Vibrational radiative lifetime and harmonic cascade from the band intensity

Absorption and spontaneous emission in a vibrational band are governed by the same transition moment. Eliminating that moment gives the radiative lifetime in terms of the integrated band intensity. For a harmonic mode this one lifetime then fixes the radiative kinetics of the whole ladder.

1. Premises and conventions

SI units are used. The mode has wavenumber ν̃₀ and angular frequency ω₀ = 2πcν̃₀. N_A is the Avogadro constant, k_B the Boltzmann constant, and binom(a, b) a binomial coefficient.

(a) Harmonic mode. The mode is d-fold degenerate, with mass-weighted normal coordinates Q_1, …, Q_d and Hamiltonian

H = ½ Σ_k (−ħ² ∂²/∂Q_k² + ω₀² Q_k²).

A state |v_1 … v_d⟩ has energy ħω₀(v + d/2), where v = Σ_k v_k is the total quantum number. Level v contains g_v = binom(v + d − 1, v) states, the number of ways to share v quanta among d components.

(b) Linear dipole. In the molecular frame

μ = μ₀ + Σ_k μ′_k Q_k.

The vectors μ′_k = ∂μ/∂Q_k are mutually orthogonal and have a common length μ′. Hence d is 1, 2 or 3.

(c) Orientation and band shape. The molecular orientation is a parameter with an isotropic distribution. Rotational energy is left out of the transition energy. Every step of the ladder has the same profile f(ω), with ∫ f dω = 1. The profile is taken in the narrow limit, so smooth factors that multiply it are evaluated at ω₀.

(d) Coupling. The gas is dilute and has refractive index 1. The interaction with light is −μ·E, treated in lowest order. The light is incoherent, and populations obey rate equations without coherences. The spontaneous rate is a property of the molecule, independent of the field.

(e) Surroundings. There are no collisions, no transfer to other modes and no reabsorption of emitted light. The ambient radiation is an isotropic blackbody field at a fixed temperature T.

Radiation density. Let ρ(ω) dω be the energy per volume in the interval dω. Planck's law at the band centre reads

ρ(ω₀) = [ħω₀³/(π²c³)] n_BB,   n_BB = 1/[exp(ħω₀/k_BT) − 1].   (1)

Here n_BB is the mean photon number per field mode.

Band intensity. A probe beam, too weak to change the populations, crosses a length ℓ of gas of molar concentration C. By the Beer–Lambert law its intensity falls from I₀ to I with ln(I₀/I) = N_A C ℓ σ. The cross section σ per molecule is the net one, absorption minus stimulated emission. Define

A_band = [1/(Cℓ)] ∫ ln(I₀/I) dν̃ = N_A ∫ σ dν̃.   (2)

The logarithm is natural and the integration variable is the wavenumber. The integral covers all d components and all steps v ↔ v + 1. A_band has the dimension length per amount and is quoted in km/mol.

2. Transition moments

Write each coordinate in ladder operators:

Q_k = √(ħ/2ω₀) (a_k + a_k†),

with a_k|v_k⟩ = √v_k |v_k − 1⟩ and a_k†|v_k⟩ = √(v_k + 1) |v_k + 1⟩.

The constant μ₀ does not connect different vibrational states, because they are orthogonal. By (b), each remaining term of μ changes one v_k by ±1 and leaves the others unchanged. The squared moments are

|⟨v_k − 1|μ|v_k⟩|² = v_k m²,
|⟨v_k + 1|μ|v_k⟩|² = (v_k + 1) m²,   (3)

where

m² = ħμ′²/(2ω₀).   (4)

Thus m is the length of the transition moment between the ground state and one component of v = 1. A normalised superposition of the components, with coefficients c_k, has squared moment m² Σ_k |c_k|² = m², since the μ′_k are orthogonal. The choice of basis in v = 1 therefore does not affect m.

3. Absorption and stimulated emission

Take a wave E = E₀ e cos ωt with unit polarisation vector e. The resonant part of −μ·E has amplitude E₀/2. For two states with transition moment μ_fi, Fermi's golden rule gives the rate

W = [πE₀²/(2ħ²)] |e·μ_fi|² δ(ω − ω₀).   (5)

The rate is the same upward and downward, because |e·μ_fi| = |e·μ_if|.

The wave has mean energy density ε₀E₀²/2. For incoherent light the rates of different frequencies add. So replace E₀² by 2ρ(ω) dω/ε₀ and integrate over ω:

W = [π/(ε₀ħ²)] |e·μ_fi|² ρ(ω₀).

Let θ be the angle between e and the transition moment. The isotropic average in (c) is

½ ∫ cos²θ sin θ dθ = 1/3,   θ from 0 to π.

With (3), the induced rates for component k become

v_k → v_k + 1:   (v_k + 1) Bρ(ω₀),
v_k → v_k − 1:   v_k Bρ(ω₀),   (6)

where

B = πm²/(3ε₀ħ²).   (7)

This B refers to a pair of single states and to energy density per unit angular frequency.

4. Spontaneous emission

Consider one pair of states: an upper state u with v_k quanta in component k, and a lower state l with v_k − 1. By (6) the induced rate is v_k Bρ in both directions. Call the spontaneous rate A_ul.

In equilibrium with the blackbody field, detailed balance requires

N_u (A_ul + v_k Bρ) = N_l v_k Bρ.

Both are single states, so the Boltzmann ratio carries no degeneracy factor: N_l/N_u = exp(ħω₀/k_BT). Solve for A_ul and use (1):

A_ul = v_k Bρ [exp(ħω₀/k_BT) − 1] = v_k Bρ/n_BB = v_k ħω₀³B/(π²c³).

The temperature has cancelled. By (d) the same rate holds away from equilibrium. Hence A_ul = v_k A₁₀, with

A₁₀ = ħω₀³B/(π²c³) = ω₀³m²/(3πε₀ħc³).   (8)

Each of the d states of v = 1 has one downward transition and decays at the rate A₁₀. Combining (1) and (8) also gives

Bρ(ω₀) = A₁₀ n_BB.   (9)

5. Band intensity

Put a molecule in the state |v_1 … v_d⟩ into the probe beam. Absorption removes a photon from the beam, and stimulated emission adds one. By (6), the net rate of photon removal is

Σ_k [(v_k + 1) − v_k] Bρ = d Bρ.

The quantum numbers cancel. The net absorption is therefore the same for any distribution over vibrational states, and A_band does not depend on the vibrational temperature.

Now distribute this rate over the profile f(ω). In the interval dω the molecule removes the power ħω d B ρ(ω) f(ω) dω. The beam carries the intensity cρ(ω) dω in that interval. The cross section is the ratio of the two:

σ(ω) = d ħωB f(ω)/c.

Integrate in the narrow limit, with dν̃ = dω/(2πc), and insert the result in (2):

A_band = N_A d ħω₀B/(2πc²).   (10)

Substituting (7) and then (4) gives

A_band = N_A d ω₀m²/(6ε₀ħc²) = N_A d μ′²/(12ε₀c²).   (11)

6. Lifetime from the band intensity

Solve (10) for B:

B = 2πc² A_band/(N_A d ħω₀).

Insert this in (8):

A₁₀ = 2ω₀² A_band/(πc N_A d).

With ω₀ = 2πcν̃₀, the result under premises (a)–(d) is

A₁₀ = 8πc ν̃₀² A_band/(N_A d),   τ = 1/A₁₀.   (12)

τ is the radiative lifetime of v = 1 in the absence of a field. Evaluating the constants,

A₁₀ = 1.251 × 10⁻⁷ s⁻¹ × (ν̃₀/cm⁻¹)² × [A_band/(km mol⁻¹)]/d.   (13)

The divisor d has a direct origin. The ground state absorbs into d states, and all of them contribute to A_band. Each of those states emits through a single transition.

7. Rates along the ladder

Add the spontaneous and induced rates, use (9), and sum over the components. From any state of level v the total rates are

down, v → v − 1:   Σ_k v_k A₁₀(1 + n_BB) = v A₁₀(1 + n_BB),
up, v → v + 1:   Σ_k (v_k + 1) A₁₀ n_BB = (v + d) A₁₀ n_BB.   (14)

Setting n_BB = 0 gives the spontaneous rate of level v:

A(v → v − 1) = v A₁₀.   (15)

The rates (14) are the same for all states of a level. The level populations P_v therefore obey a closed set of equations. Under (e), gain from the two neighbouring levels minus loss to them gives

dP_v/dt = A₁₀(1 + n_BB) [(v + 1)P_(v+1) − vP_v]
  + A₁₀ n_BB [(v − 1 + d)P_(v−1) − (v + d)P_v],   (16)

with P_(−1) = 0. Each bracket telescopes to zero when summed over v, so Σ P_v = 1 is conserved.

8. Mean quantum number

Define ⟨v⟩ = Σ vP_v. Take a distribution with finite ⟨v²⟩, so that the sums below converge. Multiply (16) by v and sum over v.

In the first bracket, shift the index of the gain term down by one:

Σ v[(v + 1)P_(v+1) − vP_v] = Σ [(v − 1)v − v²]P_v = −⟨v⟩.

In the second bracket, shift it up by one:

Σ v[(v − 1 + d)P_(v−1) − (v + d)P_v] = Σ [(v + 1) − v](v + d)P_v = ⟨v⟩ + d.

The terms in v² have cancelled in both sums. Therefore

d⟨v⟩/dt = −A₁₀(1 + n_BB)⟨v⟩ + A₁₀ n_BB(⟨v⟩ + d).

The two terms in n_BB⟨v⟩ cancel as well. Under premises (a)–(e),

d⟨v⟩/dt = −A₁₀(⟨v⟩ − n_BB d).   (17)

The mean number per component, ⟨v⟩/d, thus relaxes toward n_BB. For a nondegenerate mode, (17) reads d⟨v⟩/dt = −A₁₀(⟨v⟩ − n_BB).

Equation (17) is linear with constant coefficients. Its solution is

⟨v⟩(t) = n_BB d + [⟨v⟩(0) − n_BB d] exp(−t/τ).   (18)

The mean excitation energy ħω₀⟨v⟩ relaxes as a single exponential. The time constant is τ for any initial distribution and any field temperature. The field sets the end point.

The residence time in one level is a different quantity. Adding the two rates in (14) gives the rate of leaving level v:

Γ_v = A₁₀[v + (2v + d) n_BB].   (19)

It increases with both v and T.

In the stationary state the net flow between neighbouring levels vanishes, because there is no flow below v = 0. By (14),

P_(v+1)/P_v = x (v + d)/(v + 1),   x = n_BB/(1 + n_BB) = exp(−ħω₀/k_BT).

Since g_(v+1)/g_v = (v + d)/(v + 1), normalisation by the binomial series gives P_v = (1 − x)^d g_v x^v. This is the Boltzmann distribution at the field temperature. Its mean is xd/(1 − x) = n_BB d, in agreement with (18).

9. Cascade in the dark

Set n_BB = 0 and start all molecules in level v₀. Equation (16) reduces to

dP_v/dt = A₁₀[(v + 1)P_(v+1) − vP_v].   (20)

Its solution for 0 ≤ v ≤ v₀ is

P_v = binom(v₀, v) p^v (1 − p)^(v₀−v),   p = exp(−t/τ).   (21)

To verify this, differentiate with dp/dt = −A₁₀p. The factor p^v gives −vA₁₀P_v. The other factor gives

A₁₀ (v₀ − v) binom(v₀, v) p^(v+1) (1 − p)^(v₀−v−1).

Because (v₀ − v) binom(v₀, v) = (v + 1) binom(v₀, v + 1), this equals (v + 1)A₁₀P_(v+1), as (20) requires. At t = 0, p = 1 and all population is in v₀.

The distribution (21) is that of v₀ independent quanta, each surviving with probability p. Its mean is v₀p.

By (15), a molecule spends a mean time τ/v in level v. It passes through every level below v₀, so the mean time to reach the ground state is

t_g = τ (1 + 1/2 + … + 1/v₀).   (22)

10. Numerical illustration: a model of CO

Take a harmonic diatomic with atomic masses 12 amu and 16 amu, and d = 1. Assume the round parameters ν̃₀ = 2150 cm⁻¹ and A_band = 60 km/mol. All results below belong to this model.

Equation (12) gives

A₁₀ = 34.7 s⁻¹,   τ = 28.8 ms for v = 1.

By (11), the transition moment is m = 0.106 D (debye). For a diatomic with reduced mass M and bond length r, the normal coordinate is Q = √M (r − r_e), where r_e is the equilibrium length. Hence |dμ/dr| = μ′√M. With M = 6.86 amu, (11) gives |dμ/dr| = 3.12 D/Å.

Start the molecules in v₀ = 3. In the dark, levels 3, 2 and 1 have lifetimes of 9.61, 14.4 and 28.8 ms. By (22), the ground state is reached after a mean time of 52.8 ms. Equation (21) gives the populations:

t (ms) | P₃ | P₂ | P₁ | P₀ | ⟨v⟩
10 | 0.353 | 0.439 | 0.182 | 0.025 | 2.120
30 | 0.044 | 0.242 | 0.443 | 0.271 | 1.059
60 | 0.002 | 0.041 | 0.287 | 0.671 | 0.374

Now place the same initial state in a blackbody field at T = 1500 K. Equation (1) gives n_BB = 0.146. By (18), ⟨v⟩ at the three times is 2.163, 1.154 and 0.502. By (19), the residence time in v = 1 shortens to τ/(1 + 3n_BB) = 20.1 ms. The mean quantum number approaches 0.146 with the unchanged time constant τ = 28.8 ms.

The plot below follows the cascade in the dark (n_BB = 0) from v₀ = 3, showing the populations (21) together with ⟨v⟩/v₀ and marking τ and the mean time t_g = 52.8 ms to reach the ground state. Levels 2 and 1 fill and empty in turn, peaking at 11.7 ms and 31.7 ms, so the ground state fills only after a delay. Although the individual populations have different time courses, their mean ⟨v⟩ decays as a single exponential with the time constant τ.

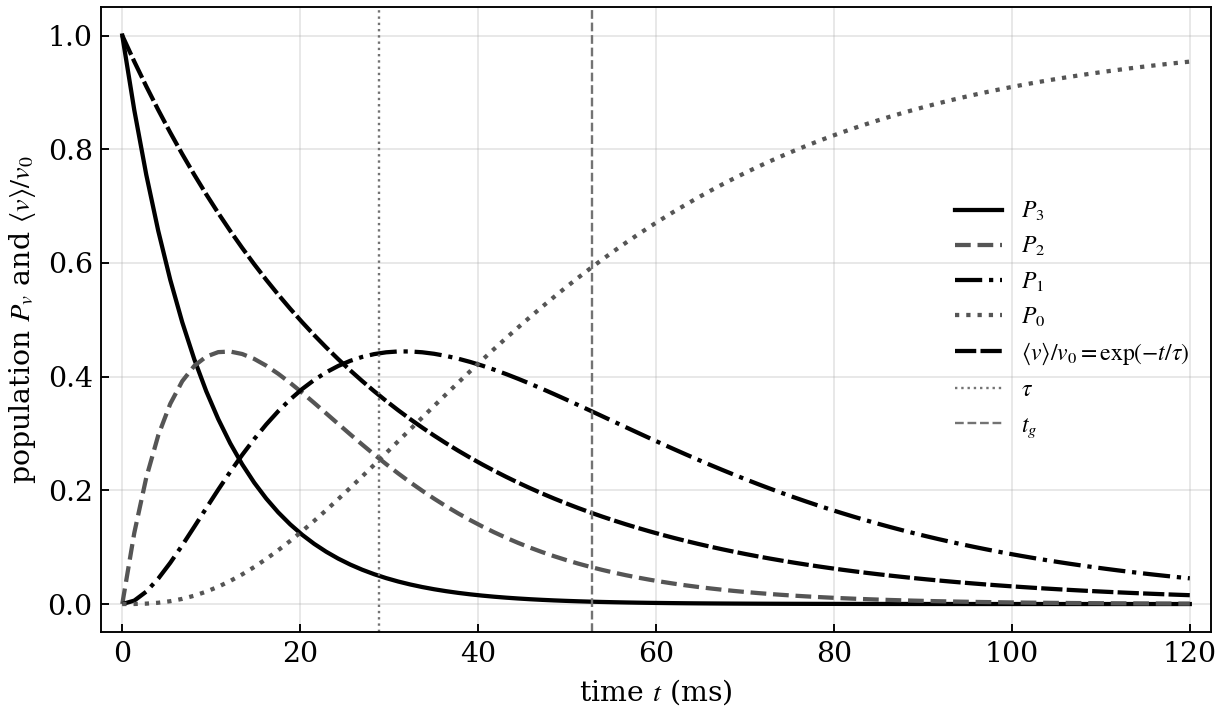

